Dear colleague,

The box-like profile of a fixed donor dose, and its depth after your two-step anneal, follow from a model with two basis functions. I solve it in closed form, put in numbers for a model of phosphorus in germanium, and compare it with the general result for a thin dose.

Let the crystal fill $x\ge 0$, and let $C(x,t)$ be the donor concentration. Every donor is singly ionised and mobile, and the surface reflects, so the dose $Q=\int_0^\infty C\,dx$ is constant. The temperature $T$ is uniform. I assume a donor diffusivity $D_i(n/n_i)^2$, where $n$ is the electron density, $n_i$ its intrinsic value and $D_i$ the diffusivity in intrinsic material; $D_i$ and $n_i$ are functions of $T$. The electrons obey Boltzmann statistics, so the built-in field is $-(k_BT/e)\,\partial_x\ln n$, with $e$ the elementary charge. By the Einstein relation the donor flux is
\begin{equation}
J=-D_i\left(\frac{n}{n_i}\right)^2\left(\partial_x C+C\,\partial_x\ln n\right).
\end{equation}
Finally I set $n=C$, which is charge neutrality for $C\gg n_i$, and adopt it at every depth as part of the model. The drift term then equals the diffusion term, and
\begin{equation}
J=-aC^2\,\partial_x C,\qquad a=\frac{2D_i}{n_i^2}.
\end{equation}

The temperature enters through $a$ alone. With the thermal budget $\theta=\int_0^t a\,dt'$, conservation of donors reads
\begin{equation}\label{eq:pde}
\partial_\theta C=\partial_x\left(C^2\,\partial_x C\right),
\end{equation}
with no flux at $x=0$. Two schedules with equal $\theta$ therefore turn a given starting profile into the same final one. For two isothermal steps with instantaneous ramps, $\theta=a_1t_1+a_2t_2$, whichever comes first.

\medskip\noindent\textbf{The two-function model.}
Where $C>0$, put $u=C^2$. Equation~\eqref{eq:pde} becomes
\begin{equation}\label{eq:u}
\partial_\theta u=u\,\partial_x^2u+\tfrac12\left(\partial_x u\right)^2 .
\end{equation}
One fixed basis function cannot describe spreading: if $u=A(\theta)f(x)$, the dose is proportional to $\sqrt A$, and a constant dose freezes the profile. So take two, $1$ and $x^2$:
\begin{equation}
u=A(\theta)-B(\theta)\,x^2 \quad\text{for } x<x_f=\sqrt{A/B},
\end{equation}
with $A,B>0$ and $C=0$ beyond the front $x_f$. The profile is a quarter ellipse with surface concentration $C_s=\sqrt A$ and zero slope at the surface. The right side of Eq.~\eqref{eq:u} is then $-2AB+4B^2x^2$, which lies in the span of the same two functions. Nothing has to be truncated, and the diffusion equation reduces exactly to
\begin{equation}
\frac{dA}{d\theta}=-2AB,\qquad \frac{dB}{d\theta}=-4B^2 .
\end{equation}
These equations conserve $A^2/B$, and with it the area of the quarter ellipse,
\begin{equation}\label{eq:dose}
Q=\frac{\pi}{4}\,C_s x_f=\frac{\pi A}{4\sqrt B}.
\end{equation}
The second equation integrates at once, and Eq.~\eqref{eq:dose} then fixes $A$:
\begin{equation}
B=\frac{1}{4(\theta+\theta_0)},\qquad A=\frac{2Q}{\pi\sqrt{\theta+\theta_0}} .
\end{equation}
For a starting ellipse of depth $x_0$ the constant is $\theta_0=\pi^2x_0^4/(64Q^2)$. The solution is
\begin{equation}\label{eq:sol}
C=\frac{\sqrt{x_f^2-x^2}}{2\sqrt{\theta+\theta_0}},\qquad
x_f^4=x_0^4+\frac{64Q^2}{\pi^2}\,\theta .
\end{equation}

The flux is $J=aBxC$. It vanishes at the surface, and it vanishes at the front although the slope of $C$ diverges there. Both $C$ and $J$ are thus continuous across $x_f$, so the continuation by zero satisfies the conservation law. The shape is box-like: the mean concentration behind the front is $\pi/4$ of $C_s$, and $C$ stays above $C_s/2$ down to $\sqrt3\,x_f/2$, or 87 per cent of the depth.

\medskip\noindent\textbf{Numbers for two steps.}
Take a dose $Q=3 \times 10^{14}$~cm$^{-2}$ and an assumed starting ellipse with $x_0=40$~nm, so that $\theta_0=4.39 \times 10^{-52}$~cm$^8$. For a first, cooler step of $t_1=100$~s, I assume $D_i=3 \times 10^{-16}$~cm$^2$/s and $n_i=2 \times 10^{18}$~cm$^{-3}$. For a second, hotter step of $t_2=10$~s, I assume $D_i=10^{-14}$~cm$^2$/s and $n_i=3 \times 10^{18}$~cm$^{-3}$. The results below belong to this model and its assumed parameters. The two budgets are
\begin{equation}
a_1t_1=1.50 \times 10^{-50}~\mathrm{cm}^8,\qquad a_2t_2=2.22 \times 10^{-50}~\mathrm{cm}^8 .
\end{equation}
Equations~\eqref{eq:dose} and~\eqref{eq:sol} give the following values; the last column is the depth for the same dose with $x_0=0$.

\begin{center}
\begin{tabular}{lccc}
\hline
Stage & $x_f$ (nm) & $C_s$ (cm$^{-3}$) & $x_f$ for $x_0=0$ (nm)\\
\hline
Start & $40$ & $9.55 \times 10^{19}$ & $0$\\
After step 1 & $97.4$ & $3.92 \times 10^{19}$ & $96.7$\\
After step 2 & $121.8$ & $3.14 \times 10^{19}$ & $121.4$\\
\hline
\end{tabular}
\end{center}

At the end $C_s$ is 10.5 times the $n_i$ of the second step, and the model profile stays above that $n_i$ down to $x_f\sqrt{1-n_i^2/C_s^2}$, or 99.5 per cent of the depth.

The second step supplies the larger budget, yet it advances the front by 24.3~nm, against 57.4~nm for the first. The reason is that fourth powers add. Acting alone on a dose with $x_0=0$, the steps would give depths $\ell_1=96.7$~nm and $\ell_2=106.7$~nm, and Eq.~\eqref{eq:sol} says
\begin{equation}
x_f^4=x_0^4+\ell_1^4+\ell_2^4 .
\end{equation}
To double the final depth you would have to multiply $\theta+\theta_0$ by 16.

The profile keeps its flat top and abrupt front as it spreads, and the front moves less in the second step than in the first. The curves are the quarter ellipses of Eq.~\eqref{eq:sol} for $x_0=40$~nm at the start and after each step, all enclosing the same dose $Q=3 \times 10^{14}$~cm$^{-2}$. The horizontal line marks the $n_i$ of the second step, which the final profile exceeds almost up to its front at 121.8~nm.

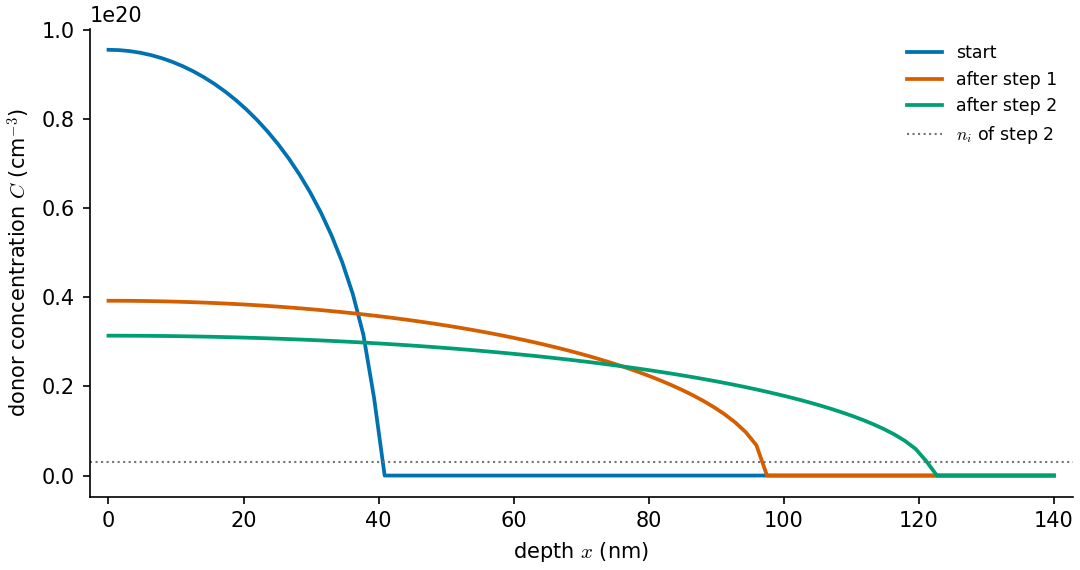

\medskip\noindent\textbf{Comparison with the general statement.}
The thin-dose law can be derived without choosing a basis. Equation~\eqref{eq:pde} and the dose are unchanged by the scaling $x\to\lambda x$, $C\to C/\lambda$, $\theta\to\lambda^4\theta$, and so is a dose concentrated at $x=0$. The solution with this symmetry has the form $C=\theta^{-1/4}F(\xi)$, with $\xi=x\,\theta^{-1/4}$, and obeys
\begin{equation}
\left(F^2F'\right)'=-\tfrac14\left(\xi F\right)' .
\end{equation}
One integration, with no flux at the surface, gives $FF'=-\xi/4$ where $F>0$. A second gives $F^2=(\xi_f^2-\xi^2)/4$, and the dose fixes $\xi_f^2=8Q/\pi$. At constant temperature, where $\theta=at$,
\begin{equation}\label{eq:thin}
C=\frac{\sqrt{x_f^2-x^2}}{2\sqrt{at}},\qquad
x_f=\left[\frac{8Q\sqrt{at}}{\pi}\right]^{1/2}.
\end{equation}
The depth grows as $Q^{1/2}t^{1/4}$ and the surface concentration falls as $t^{-1/4}$. This is Eq.~\eqref{eq:sol} with $\theta_0=0$: the two-function model reproduces the shape, the exponent and the prefactor. A finite starting depth multiplies $x_f$ by $(1+\theta_0/\theta)^{1/4}$, an increase of 0.29 per cent at the end of our anneal.

Your implant need not start as an ellipse. Equation~\eqref{eq:pde} is a porous-medium equation, and the convergence theorem for that equation applies to any non-negative start of finite dose: the integral over depth of the absolute difference between $C$ and the thin-dose profile of the same $Q$ tends to zero as $\theta\to\infty$.

At finite $\theta$ the model supplies a bound. Define the mean square depth $\sigma^2=Q^{-1}\int_0^\infty x^2C\,dx$, and let $C$ decay fast enough for the boundary terms at infinity to vanish. Two integrations by parts in Eq.~\eqref{eq:pde} give
\begin{equation}\label{eq:mom}
\frac{d\sigma^4}{d\theta}=\frac{4\sigma^2}{3Q}\int_0^\infty C^3\,dx .
\end{equation}
Let $E(x)$ be the quarter ellipse with the same $Q$ and $\sigma$ as $C$, and let $A$ and $B$ be its coefficients. It has $x_f=2\sigma$ and $\int_0^\infty E^3dx=3Q^3/(\pi^2\sigma^2)$. At every depth
\begin{equation}
C^3-E^3\ \ge\ 3E^2(C-E)\ \ge\ 3\left(A-Bx^2\right)(C-E).
\end{equation}
The first inequality holds because the difference of its sides is $(C-E)^2(C+2E)$. The second is an equality behind the front of $E$; beyond it $E=0$, $C\ge0$ and $A-Bx^2<0$. The last expression integrates to zero, since $C$ and $E$ share their dose and second moment. Hence $\int C^3dx\ge\int E^3dx$, and Eq.~\eqref{eq:mom} yields
\begin{equation}
\sigma^4(\theta)\ \ge\ \sigma^4(0)+\frac{4Q^2}{\pi^2}\,\theta ,
\end{equation}
with equality for the two-function model. Among profiles of given dose and $\sigma$, the ellipse thus spreads most slowly. For a half-Gaussian peaked at the surface, Eq.~\eqref{eq:mom} gives an initial rate larger by the factor $2\pi/(3\sqrt3)=1.21$. Any start with our dose and $\sigma=20.0$~nm ends the two steps with $\sigma$ at least $60.9$~nm.

For your profiles, the elliptical solution makes two predictions at each stage: $C^2$ plotted against $x^2$ is a straight line, and $C_sx_f$ keeps the value $4Q/\pi$. If both are met, the front depths $x_1$ and $x_2$ after the first and second steps give you the coefficient of the second step without knowledge of $x_0$ or $a_1$:
\begin{equation}
a_2=\frac{\pi^2\left(x_2^4-x_1^4\right)}{64\,Q^2\,t_2}.
\end{equation}